TURN ANGLE, ORDERING TEMPERATURE AND FERROMAGNETIC THRESHOLD OF A HELIX OF FERROMAGNETIC PLANES

PROBLEM

Ferromagnetic planes of localised spins are stacked along z. Each plane is coupled to its first and second neighbour planes, and the first-neighbour coupling is ferromagnetic.
(a) Find when the stack forms a helix, and find its turn angle.
(b) Show that the helix has the lowest energy of all arrangements of the stack.
(c) Find the exchange difference between helix and ferromagnet.
(d) Relate it to the ordering temperature T_N and the paramagnetic Curie temperature θ.
(e) Relate it to the field that produces the ferromagnet.
(f) Relate it to the magnetoelastic energy that favours the ferromagnet.
(g) Evaluate the results for a model of MnAu2.

PREMISES AND CONVENTIONS

1. The exchange energy is

H = −½ Σ_{i≠j} I_ij S_i·S_j.

The double sum meets each pair twice, so a pair contributes −I_ij S_i·S_j, and positive I_ij favours parallel spins. S_i is dimensionless and points along the magnetic moment.

2. All spins in plane n have the same mean vector S_n. At zero temperature S_n is a classical vector of length S.

3. For one spin, I0 is the sum of I_ij over the other spins of its own plane. I1 is the sum over one first-neighbour plane, and I2 the sum over one second-neighbour plane. Couplings to more distant planes are zero. I0 > 0 and I1 > 0 are given; I2 may have either sign.

4. The stack is long. ⟨…⟩ denotes the average over its N planes with N → ∞. The terms at the two ends are bounded in number and size, so they contribute to the average in order 1/N and drop out.

5. There is no magnetic anisotropy except the magnetoelastic term introduced in (f). B is the field that acts on the spins, and h = g μB B is the corresponding energy, so the Zeeman energy of a spin is −h·S_n.

6. At finite temperature mean-field theory is used, with quantum spins of spin quantum number S.

With the averages A1 = ⟨S_n·S_{n+1}⟩ and A2 = ⟨S_n·S_{n+2}⟩, the exchange energy per spin is

E = −½ I0 S² − I1 A1 − I2 A2.   (1)

The factor ½ is absent from the last two terms because each plane has two first and two second neighbours.

SOLUTION (a): CONDITION AND TURN ANGLE

Let the spins lie in the xy plane and turn by φ from one plane to the next:

S_n = S (cos nφ, sin nφ, 0).

Then A1 = S² cos φ and A2 = S² cos 2φ. Equation (1) becomes

E(φ) = −½ S² I(φ),   I(φ) = I0 + 2 I1 cos φ + 2 I2 cos 2φ.   (2)

For plane spacing d, φ = qd, so I(φ) is the exchange function at wave vector q along z. The lowest energy belongs to the largest I(φ).

The derivative is

dI/dφ = −2 I1 sin φ − 4 I2 sin 2φ = −2 sin φ (I1 + 4 I2 cos φ).

It vanishes at φ = 0, at φ = π, and where

cos φ = −I1/(4 I2).   (3)

Solution (3) is a real angle different from 0 and π if |I2| > I1/4. To find whether it is a maximum, write c = −I1/(4 I2), so that I1 = −4 I2 c, and use cos 2φ = 2 cos² φ − 1:

I(φ) = I0 − 2 I2 + 4 I2 (cos² φ − 2c cos φ)
     = I0 − 2 I2 − 4 I2 c² + 4 I2 (cos φ − c)².   (4)

If I2 > I1/4, the square has a positive coefficient, and (3) gives the minimum of I, which is the highest energy. If I2 < −I1/4, the coefficient is negative, and (3) gives the maximum of I over all φ.

The remaining range is I2 ≥ −I1/4. The difference from the ferromagnet is

I(0) − I(φ) = 2 I1 (1 − cos φ) + 2 I2 (1 − cos 2φ)
            = (1 − cos φ) [2 I1 + 4 I2 (1 + cos φ)],

because 1 − cos 2φ = 2 (1 − cos φ)(1 + cos φ). For I2 ≥ 0 the bracket is positive. For −I1/4 ≤ I2 < 0 and cos φ < 1, the inequality 1 + cos φ < 2 makes the bracket larger than 2 I1 + 8 I2 ≥ 0. The ferromagnet φ = 0 therefore has the largest I in this range.

Result: a helix is preferred to every other uniform turn angle if and only if

I2 < −I1/4.

Its turn angle Q satisfies

cos Q = c = I1/(4|I2|),   0 < Q < π/2.   (5)

The angles +Q and −Q give the two senses of rotation and have equal energy. The curvature at the maximum follows from a second differentiation and from I1 = 4|I2| cos Q:

d²I/dφ² at φ = Q:   −2 I1 cos Q + 8|I2| cos 2Q = −8|I2| sin² Q < 0.

From here on I2 < −I1/4, and a = |I2|. Then I2 = −a and I1 = 4ac.

SOLUTION (b): LOWEST ENERGY AMONG ALL ARRANGEMENTS

Part (a) compared uniform turn angles. Now the S_n may be any vectors of length S. Define for each plane

v_n = S_{n−1} + S_{n+1} − 2c S_n.

Its squared length is

|v_n|² = 2S² + 4c² S² + 2 S_{n−1}·S_{n+1} − 4c S_n·(S_{n−1} + S_{n+1}).

The average of this over the stack is

⟨|v_n|²⟩ = (2 + 4c²) S² + 2 A2 − 8c A1.

Equation (1) with I1 = 4ac and I2 = −a reads

E = −½ I0 S² + (a/2)(2 A2 − 8c A1).

Elimination of A1 and A2 gives

E = −½ S² (I0 + 2a + 4ac²) + (a/2) ⟨|v_n|²⟩.

By (4) at cos φ = c, the first bracket is I(Q). Hence

E = −½ S² I(Q) + (a/2) ⟨|v_n|²⟩.   (6)

The second term cannot be negative, so no arrangement lies below −½ S² I(Q). The helix reaches this bound, because S_{n−1} + S_{n+1} = 2 cos Q S_n makes every v_n zero.

Conversely, let every v_n be zero. The recursion S_{n+1} = 2 cos Q S_n − S_{n−1} has the solution

S_n = e cos nQ + f sin nQ,

with e = S_0 and f = (S_1 − S_0 cos Q)/sin Q. The length condition at n = 0 gives |e| = S. At n = 1 and n = −1 it gives

S² = S² cos² Q + |f|² sin² Q ± 2 e·f sin Q cos Q.

Subtraction of the two equations yields e·f = 0, since sin Q cos Q ≠ 0 for 0 < Q < π/2. Either equation then yields |f| = S. Two perpendicular vectors of equal length describe a circular helix. The plane in which the spins turn is free, because the exchange energy depends on scalar products alone.

SOLUTION (c): EXCHANGE DIFFERENCE

Let Δ = I(Q) − I(0). Equation (4) gives I(Q) − I(φ) = 4a (cos φ − c)² for every φ. At φ = 0,

Δ = I(Q) − I(0) = 4|I2| (1 − cos Q)².   (7)

With (5) this can be written in the couplings:

Δ = (4|I2| − I1)²/(4|I2|).

The in-plane sum I0 has cancelled. As |I2| approaches I1/4 from above, Δ goes to zero as the square of the distance from the threshold.

By (2), the ferromagnet lies above the helix by the energy per spin

W = ½ S² Δ = 2|I2| S² (1 − cos Q)².   (8)

SOLUTION (d): T_N AND θ

Step 1, one spin in a field. Let the energy of a spin in a total field H (in energy units) be −H S_z, with levels −Hm and m = −S, …, S. Its thermal average is

⟨S_z⟩ = Σ m exp(mH/kT) / Σ exp(mH/kT).

To first order in H the numerator is (H/kT) Σ m², because Σ m = 0. The denominator is 2S + 1. The traces of S_x², S_y² and S_z² are equal by rotational symmetry, and their sum is S(S+1)(2S+1). Thus Σ m² = S(S+1)(2S+1)/3 and

⟨S_z⟩ = C H/(kT),   C = S(S+1)/3.   (9)

Step 2, the stack. Apply a weak field h_n = h_φ cos nφ along x and let the response be s_n = s cos nφ along x. The total field on a spin in plane n is

H_n = h_n + I0 s_n + I1 (s_{n+1} + s_{n−1}) + I2 (s_{n+2} + s_{n−2}).

The identity cos((n+r)φ) + cos((n−r)φ) = 2 cos rφ cos nφ, used for r = 1 and r = 2, turns this into

H_n = [h_φ + I(φ) s] cos nφ.

Insertion in (9) and solution for s give

s = C h_φ/(kT − C I(φ)).   (10)

Step 3, the two temperatures. T_N is defined as the temperature at which the response of the paramagnet first diverges on cooling. The denominator in (10) vanishes first for the largest I(φ), which is I(Q). This value is positive, since I(Q) = I0 + 2a + 4ac². Therefore

k T_N = S(S+1) I(Q)/3.   (11)

A uniform field has φ = 0. Its response is proportional to 1/(T − θ), with

k θ = S(S+1) I(0)/3.   (12)

Subtraction and (7) give

k (T_N − θ) = S(S+1) Δ/3 = (4/3) S(S+1) |I2| (1 − cos Q)².   (13)

The helix thus orders at a temperature above θ.

SOLUTION (e): FIELD REQUIRED FOR THE FERROMAGNET

Let a uniform field act at zero temperature, and let m = ⟨S_n⟩ be the average spin vector, with length m ≤ S. The average of v_n is

⟨v_n⟩ = (1 + 1 − 2c) m = 2(1 − c) m.

The average of a squared length is at least the squared length of the average:

⟨|v_n|²⟩ ≥ 4 (1 − c)² m².

Also −h·m ≥ −hm. Equation (6) with the Zeeman term then gives

E ≥ −½ S² I(Q) + 2a (1 − c)² m² − hm
  = −½ S² I(Q) + ½ Δ m² − hm.   (14)

The bound is attained by a cone about the field direction, taken as z:

S_n = (√(S² − m²) cos nQ, √(S² − m²) sin nQ, m).

For this state the transverse parts cancel in v_n, and every v_n equals 2(1 − c) m along z. Both inequalities become equalities, so the cone is the lowest state for given m.

The right side of (14) is a parabola in m with its minimum at m = h/Δ. This value is reached as long as it does not exceed S. At larger h the parabola falls over the whole interval 0 ≤ m ≤ S, and the lowest state is m = S. The ferromagnet is therefore reached at

h_s = g μB B_s = S Δ = 4 S |I2| (1 − cos Q)².   (15)

The work done per spin along the magnetisation curve h = Δm is

∫ h dm from 0 to S = ½ Δ S² = W.

It equals the exchange energy (8) by which the ferromagnet lies above the helix. The product h_s S equals S²Δ, which is twice W: half of it pays for the exchange energy, and the other half is the amount by which the total energy at h_s lies below that of the helix in zero field.

Elimination of Δ between (13) and (15) links the field to the two temperatures:

g μB B_s = 3k (T_N − θ)/(S + 1).   (16)

SOLUTION (f): MAGNETOELASTIC ENERGY

Let the crystal have a uniform strain ε in the xy plane, with the energy per spin

½ K ε² − λ ε ⟨cos 2α_n⟩.

Here α_n is the angle of S_n from the x axis, K > 0 is the stiffness per spin, and λ > 0 is the magnetoelastic coupling per spin.

Ferromagnet along x: ⟨cos 2α_n⟩ = 1. The energy ½ K ε² − λε is lowest at ε = λ/K, where it equals −½ λ²/K.

Regular helix in the xy plane: α_n = nQ up to a constant angle. The geometric series gives

|Σ exp(2inQ)| = |sin NQ/sin Q| ≤ 1/sin Q,   n = 0, …, N − 1.

After division by N this vanishes for N → ∞, so ⟨cos 2α_n⟩ = 0. The strain energy is then lowest at ε = 0, and the regular helix gains nothing.

Let a field h also act along x. The Zeeman energy is −hS for the ferromagnet and zero for the regular helix, whose average spin vanishes. With the exchange energies from (2), the ferromagnet lies below the regular helix if

hS + ½ λ²/K > ½ S² Δ = W.   (17)

The regular helix is one of the possible states. The ferromagnet can therefore be the ground state at given h and λ only if the left side of (17) is at least W. Two special cases follow.

No field: the magnetoelastic gain has to satisfy ½ λ²/K > W = ½ S² Δ. At equality λ = S √(KΔ), and the strain of the ferromagnet is ε_c = λ/K = S √(Δ/K).

No magnetoelastic coupling: the ferromagnet passes below the regular helix at h = SΔ/2 = h_s/2. At this field the cone of (e) has the energy −½ S² I(Q) − h²/(2Δ), which is lower than both by S²Δ/8. The cone therefore remains the ground state until h_s.

EXTENSION TO RARE-EARTH MOMENTS

Let each ion stay in its ground multiplet with total angular momentum J and Landé factor g_J, and let crystal fields be absent. The projection theorem replaces the spin by (g_J − 1) J. Each coupling I_ij between the spins then acts between the vectors J as (g_J − 1)² I_ij. Equations (1) to (17) keep their form with

S → J,   g → g_J,   I0, I1, I2 → (g_J − 1)² times their former values.

The factor (g_J − 1)² is common to I1 and I2, so it cancels in (5). For g_J ≠ 1 the turn angle is unchanged, while Δ is multiplied by (g_J − 1)².

SOLUTION (g): NUMERICAL ILLUSTRATION FOR A MODEL OF MnAu2

The Mn spins of MnAu2 are represented by the stack of the premises. This arrangement and all parameters below are assumed, so the results belong to the model:

S = 2.5,   g = 2,
I0 = 9 meV,   I1 = 1 meV,   I2 = −0.4 meV,
K = 30 eV per Mn.

Condition: −I1/4 = −0.250 meV. I2 lies below this value, so the stack forms a helix.

Turn angle, from (5): cos Q = 0.625, hence Q = 51.3°.

Exchange difference, from (7): Δ = 0.225 meV.

Temperatures, from (11) and (12): T_N = 352.85 K and θ = 345.23 K. Equation (13) gives T_N − θ = 7.62 K.

Energy of the ferromagnet above the helix, from (8): W = 0.703 meV per Mn.

Field at which the cone closes into the ferromagnet, from (15): B_s = 4.86 T. Equation (16), with the temperature difference as its input, gives the same field.

Field at which the ferromagnet passes below the regular helix without magnetoelastic coupling, from (17): 2.43 T, which is B_s/2.

Part (f), case without magnetoelastic coupling: the energies per spin of the regular helix, the cone and the ferromagnet are plotted against the field for S = 2.5, g = 2, I1 = 1 meV and I2 = −0.4 meV, measured from the helix in zero field. The ferromagnet crosses the regular helix at B_s/2, but the cone lies below both there. The ferromagnet meets the cone only at B_s, where the two curves join without a kink.

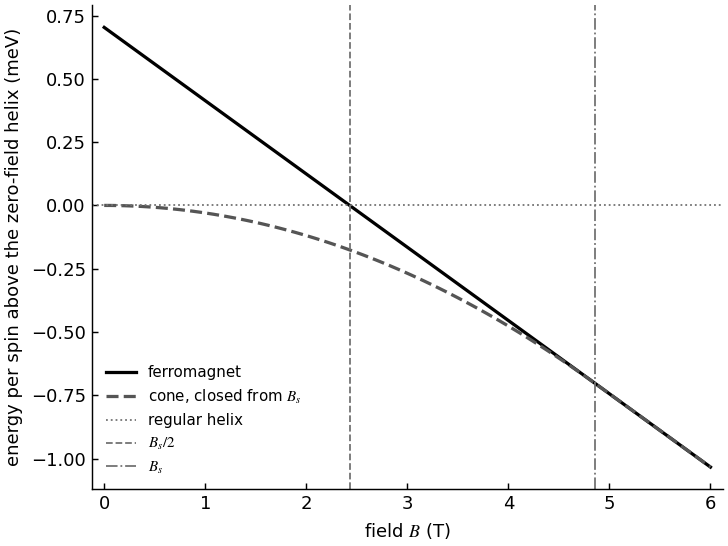

Magnetoelastic threshold without a field, from (17): λ = S √(KΔ) = 0.205 eV per Mn. The strain of the ferromagnet at this threshold is ε_c = 0.685 percent.

The single exchange difference Δ, together with S, g and K, has fixed T_N − θ, the saturation field and the magnetoelastic threshold of the model.